\section*{Question}

A polyimide dielectric film is eroded by large argon cluster ions while a secondary ion characteristic of the intact polymer is recorded. The repeat unit of the polyimide plays the part of the molecule. Each impact removes material and also damages some of the material that it leaves behind. The damaged material lies in an altered layer that follows the receding surface.

\begin{itemize}
\item[(a)] Derive the intact fraction of the altered layer as a function of fluence from a balance of supply and loss. [8 marks]
\item[(b)] Derive the same function by following single places in the layer from impact to impact, without a differential equation. [8 marks]
\item[(c)] State what each route assumes. [4 marks]
\item[(d)] Evaluate the result for the model film below and find how the steady signal depends on the removal yield. [5 marks]
\end{itemize}

The model film has thickness $H=200$ nm. Its assumed parameters are a density of $n=2$ repeat units per nm$^3$, an altered-layer thickness $d=6$ nm, a removal yield $Y=100$ repeat units per cluster ion and a damage cross-section $\sigma=4$ nm$^2$. A beam of singly charged clusters with current $I=0.1$ nA is scanned uniformly over a square of side $0.3$ mm.

\section*{Conventions}

The fluence $F$ is the number of cluster ions received per unit area. A whole cluster counts as one projectile, whatever its number of argon atoms.

The yield $Y$ is the mean amount of material removed per cluster ion, expressed as a number of repeat units. It counts intact and damaged material alike. A damaged repeat unit that stays in the layer still counts as one equivalent and keeps its volume. The layer therefore holds $nd$ equivalents per unit area at every fluence. The fraction of them that is intact is called $c(F)$.

The cross-section $\sigma$ describes damage that remains in the layer: on a large area, one impact turns on average $\sigma n d c$ intact units into damaged units that stay behind. Units ejected by the same impact are counted in $Y$ and not in $\sigma$.

The film is intact at the start, so $c(0)=1$, and the material below the altered layer remains intact until the layer reaches it. The signal per cluster ion is
\begin{equation}
S(F)=\eta\,Y\,c(F),
\label{signal}
\end{equation}
where $\eta$ is the probability that an intact equivalent, once removed, yields a detected characteristic ion. Fragmentation during ejection is included in $\eta$. With $\eta$ and $Y$ constant, $S(F)/S(0)=c(F)$.

\section*{(a) First derivation: balance over the layer}

Consider an area $A$ and a small increase $dF$ of the fluence. The area receives $A\,dF$ cluster ions, and the number of intact units in its altered layer is $ndA\,c$. Three processes change this number.

\emph{Supply.} The ions remove $YA\,dF$ equivalents, so the surface recedes by $Y\,dF/n$. Since $d$ is constant, the lower boundary of the layer advances by the same distance. It takes in a volume $AY\,dF/n$ of intact film, which contains $YA\,dF$ intact units.

\emph{Removal.} The removed material has the mean composition of the layer. Of the $YA\,dF$ equivalents that leave, $YcA\,dF$ are intact.

\emph{Damage.} By the definition of $\sigma$, the ions convert $\sigma ndc\,A\,dF$ intact units into damaged ones that stay in the layer.

Adding the three contributions and dividing by $A\,dF$ gives
\begin{equation}
nd\,\frac{dc}{dF}=Y-Yc-nd\sigma c .
\label{balance}
\end{equation}
The damaged units provide a check on the bookkeeping. They are gained by damage and lost by removal, and none arrive from below:
\begin{equation}
nd\,\frac{d(1-c)}{dF}=nd\sigma c-Y(1-c).
\end{equation}
The right-hand sides of the two balances add to zero, as a constant total of $nd$ equivalents requires.

Define the renewal rate per unit fluence,
\begin{equation}
k=\frac{Y}{nd}.
\label{renewal}
\end{equation}
Like $\sigma$, it has the dimension of an area. Equation (\ref{balance}) becomes
\begin{equation}
\frac{dc}{dF}+(k+\sigma)c=k .
\end{equation}
Multiplication by $e^{(k+\sigma)F}$ turns the left-hand side into a total derivative:
\begin{equation}
\frac{d}{dF}\left[c\,e^{(k+\sigma)F}\right]=k\,e^{(k+\sigma)F}.
\end{equation}
Integration from zero to $F$ with $c(0)=1$ gives
\begin{equation}
c(F)\,e^{(k+\sigma)F}-1=\frac{k}{k+\sigma}\left[e^{(k+\sigma)F}-1\right].
\end{equation}
Division by the exponential yields
\begin{equation}
c(F)=\frac{k}{k+\sigma}+\frac{\sigma}{k+\sigma}\,e^{-(k+\sigma)F}.
\label{solution}
\end{equation}
The exponential vanishes as $F$ grows without bound. Inserting (\ref{renewal}), one reads off the steady intact fraction and the fluence constant:
\begin{equation}
c_{\mathrm{ss}}=\frac{Y}{Y+nd\sigma},\qquad
F_0=\frac{1}{k+\sigma}=\frac{nd}{Y+nd\sigma}.
\label{result}
\end{equation}
In these terms the whole course is
\begin{equation}
c(F)=c_{\mathrm{ss}}+(1-c_{\mathrm{ss}})\,e^{-F/F_0}.
\label{course}
\end{equation}

\section*{(b) Second derivation: the history of one place}

Now treat the impacts one by one. An area $A$ of the altered layer contains $N=ndA$ equivalents. Give each of them a numbered place. When an equivalent is removed, one fresh unit enters the layer from below and takes over the vacated number. The numbers are labels and do not fix a depth.

\emph{One impact.} An impact somewhere on $A$ removes $Y$ equivalents on average. If all $N$ places are equally likely to be emptied, a chosen place is emptied and refilled with probability
\begin{equation}
r=\frac{Y}{N}=\frac{k}{A},\qquad k=\frac{Y}{nd}.
\end{equation}
If the place is not emptied and its unit is intact, the impact damages that unit with probability
\begin{equation}
\delta=\frac{\sigma}{A}.
\end{equation}
The mean number of newly damaged units left behind is then $Nc(1-r)\delta=nd\sigma c\,(1-r)$. It tends to $nd\sigma c$ for large $A$, in agreement with the definition of $\sigma$.

\emph{Looking back from impact $m$.} After $m$ impacts, the chosen place belongs to one of two classes.

First, it may never have been refilled. This has probability $(1-r)^m$, and its original unit has then escaped damage $m$ times, with probability $(1-\delta)^m$.

Second, its latest refill may have happened $j$ impacts ago, with $j=0,1,\ldots,m-1$. This requires one refill followed by $j$ impacts without a refill, which has probability $r(1-r)^j$. The unit has since escaped damage $j$ times, with probability $(1-\delta)^j$.

These cases exclude one another and cover every history. With the abbreviation
\begin{equation}
q=(1-r)(1-\delta),
\end{equation}
the probability that the place holds an intact unit is
\begin{equation}
c_m=q^m+r\sum_{j=0}^{m-1}q^j
=q^m+\frac{r\,(1-q^m)}{1-q}.
\label{discrete}
\end{equation}
All places obey the same probabilities, so $c_m$ is also the expected intact fraction of the layer.

\emph{Large area at fixed fluence.} Let $A$ grow and let $m$ be the whole number nearest to $FA$, so that $m/A$ tends to $F$. The denominator in (\ref{discrete}) is
\begin{equation}
1-q=r+\delta-r\delta=\frac{k+\sigma}{A}-\frac{k\sigma}{A^2},
\end{equation}
and hence
\begin{equation}
\frac{r}{1-q}=\frac{k}{k+\sigma-k\sigma/A}\longrightarrow\frac{k}{k+\sigma}.
\end{equation}
For the power of $q$, use $A\ln(1-x/A)\to-x$ at fixed $x$:
\begin{equation}
m\ln q=\frac{m}{A}\left[A\ln\left(1-\frac{k}{A}\right)+A\ln\left(1-\frac{\sigma}{A}\right)\right]\longrightarrow-(k+\sigma)F .
\end{equation}
Equation (\ref{discrete}) therefore tends to
\begin{equation}
c(F)=e^{-(k+\sigma)F}+\frac{k}{k+\sigma}\left[1-e^{-(k+\sigma)F}\right].
\end{equation}
Collecting the exponential terms gives the coefficient $1-k/(k+\sigma)=\sigma/(k+\sigma)$. With $k=Y/(nd)$, the constant term is $Y/(Y+nd\sigma)$ and the fluence constant is $nd/(Y+nd\sigma)$. This is the result (\ref{result}), obtained from probabilities and a geometric sum.

The steady state also has a direct reading. In the same limit, the fluence $a$ received by a unit since it entered the layer has the probability density $ke^{-ka}$, and the unit is still intact with probability $e^{-\sigma a}$. Thus
\begin{equation}
c_{\mathrm{ss}}=\int_0^\infty k\,e^{-ka}\,e^{-\sigma a}\,da=\frac{k}{k+\sigma}.
\end{equation}

\section*{(c) What each route assumes}

\emph{Both routes} assume the following.
\begin{itemize}
\item The quantities $n$, $d$, $Y$ and $\sigma$ do not change with fluence, and the beam covers the area uniformly.
\item The film below the layer is intact, and enough of it remains to supply the layer.
\item Damage is irreversible. It acts with one cross-section throughout the layer and does not reach below it.
\item Damaged and intact equivalents occupy equal volumes and are removed without preference.
\end{itemize}

\emph{The balance} further assumes that the area is large enough for $c$ to be treated as a smooth function of $F$, and that the removed material has the mean composition of the layer. It needs total numbers and makes no statement about how long a single unit stays.

\emph{The history of one place} assumes that a unit's chance of removal is the same at every impact, however long the unit has been in the layer. The chance of damage to an intact unit that stays is likewise independent of its past. This is a more detailed premise, since it fixes the distribution of residence fluences. In return, (\ref{discrete}) holds for a finite number of impacts, and the smooth course follows as a limit.

The role of mixing is seen by removing it. Suppose that units keep their order in depth and that the surface removes them layer by layer. A unit entering at depth $d$ reaches the surface after the fluence $d/(Y/n)=1/k$. The intact fraction of the steadily removed material is then
\begin{equation}
c_{\mathrm{ord}}=e^{-\sigma/k}=e^{-nd\sigma/Y}.
\label{ordered}
\end{equation}
Because $e^x>1+x$ for $x>0$, this is smaller than $c_{\mathrm{ss}}=1/(1+nd\sigma/Y)$. The premise of a mixed layer thus enters the value of the steady signal.

\section*{(d) Evaluation and dependence on yield}

\emph{Steady level.} For the model film, $nd\sigma=48$, to be compared with $Y=100$. Equation (\ref{result}) gives
\begin{equation}
c_{\mathrm{ss}}=0.676,\qquad F_0=0.0811\ \mathrm{nm}^{-2}.
\end{equation}
By (\ref{signal}), the steady signal is the fraction $0.676$ of the initial signal. An ordered layer with the same parameters would give $0.619$ by (\ref{ordered}).

\emph{Time and depth.} The beam delivers $I/(eA_{\mathrm b})$ ions per unit area and time, where $e$ is the elementary charge and $A_{\mathrm b}$ the scanned area. The time constant is
\begin{equation}
t_0=\frac{eA_{\mathrm b}F_0}{I}=11.7\ \mathrm{s}.
\end{equation}
The depth eroded during one fluence constant is
\begin{equation}
z_0=\frac{YF_0}{n}=d\,c_{\mathrm{ss}}=4.05\ \mathrm{nm}.
\end{equation}

\emph{Approach to the plateau.} Let the signal exceed its steady value by the relative amount $p$. From (\ref{course}), $(1-c_{\mathrm{ss}})e^{-F/F_0}=p\,c_{\mathrm{ss}}$. Since $(1-c_{\mathrm{ss}})/c_{\mathrm{ss}}=nd\sigma/Y$, this happens at
\begin{equation}
F_p=F_0\ln\frac{nd\sigma}{pY},\qquad nd\sigma>pY .
\end{equation}
For $p=0.01$ the model film requires $F_p=0.314$ nm$^{-2}$ and an eroded depth $YF_p/n=15.7$ nm. Adding the thickness $d$ of the altered layer gives $21.7$ nm, which is less than $H$. The supply of intact film therefore lasts until this point is reached.

\emph{Dependence on yield.} The steady signal is
\begin{equation}
S_{\mathrm{ss}}=\eta Yc_{\mathrm{ss}}=\frac{\eta Y^2}{Y+nd\sigma}.
\end{equation}
At fixed $\eta$, $n$, $d$ and $\sigma$, its logarithmic slope is
\begin{equation}
\frac{d\ln S_{\mathrm{ss}}}{d\ln Y}=2-\frac{Y}{Y+nd\sigma}=2-c_{\mathrm{ss}} .
\end{equation}
The slope lies between 1 and 2 and equals $1.32$ for the model film. A higher yield raises the signal twice over: more material leaves per impact, and a larger fraction of it is intact.

The steady signal per cluster ion, divided by $\eta$, is plotted against the removal yield on logarithmic axes, with $n=2$ nm$^{-3}$, $d=6$ nm, $\sigma=4$ nm$^2$ and $\eta$ held fixed. It follows $Y^2/(nd\sigma)$ at low yield and approaches $Y$ at high yield. The two limiting lines cross at $Y=nd\sigma=48$, where the full result is half the value that either line gives.

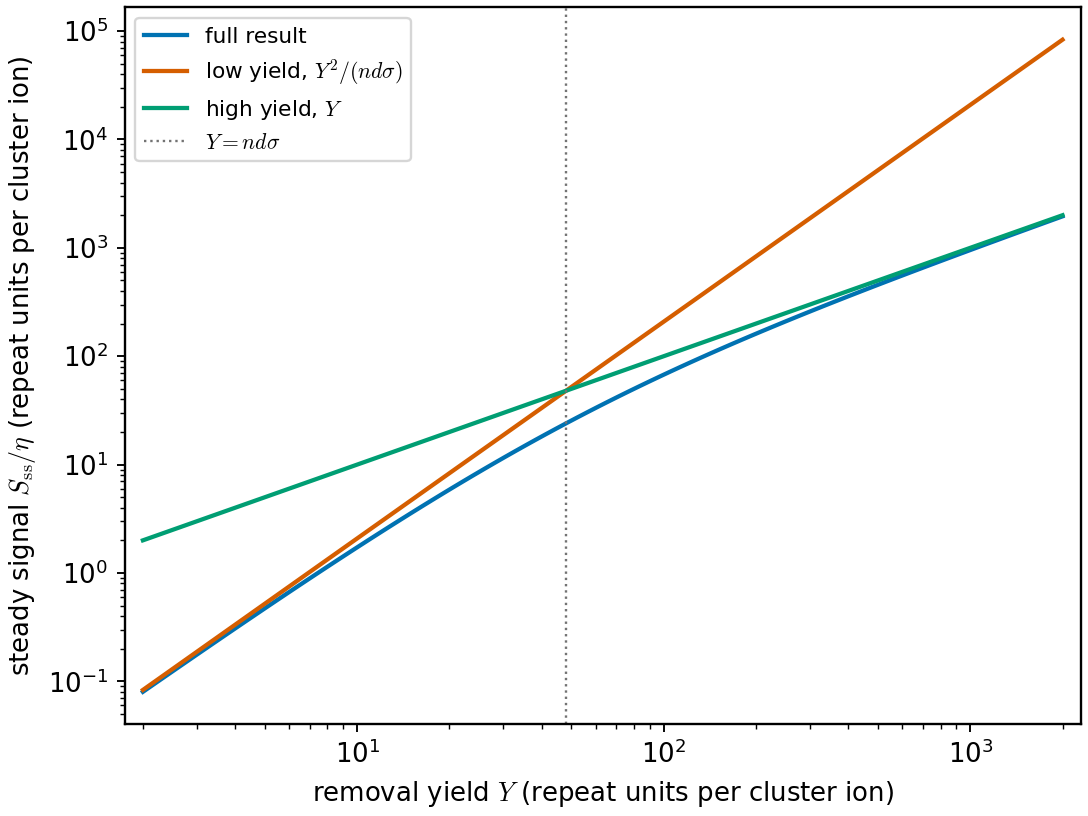

\emph{Inversion.} If the ratio $\rho=S_{\mathrm{ss}}/S(0)$ and the constant $F_0$ are read from a signal trace, (\ref{result}) gives
\begin{equation}
\frac{Y}{nd}=\frac{\rho}{F_0},\qquad \sigma=\frac{1-\rho}{F_0}.
\end{equation}
The trace thus determines $\sigma$ and the ratio $Y/(nd)$. A separate measurement of the eroded volume per ion, $Y/n$, then determines the layer thickness as $d=(Y/n)F_0/\rho$.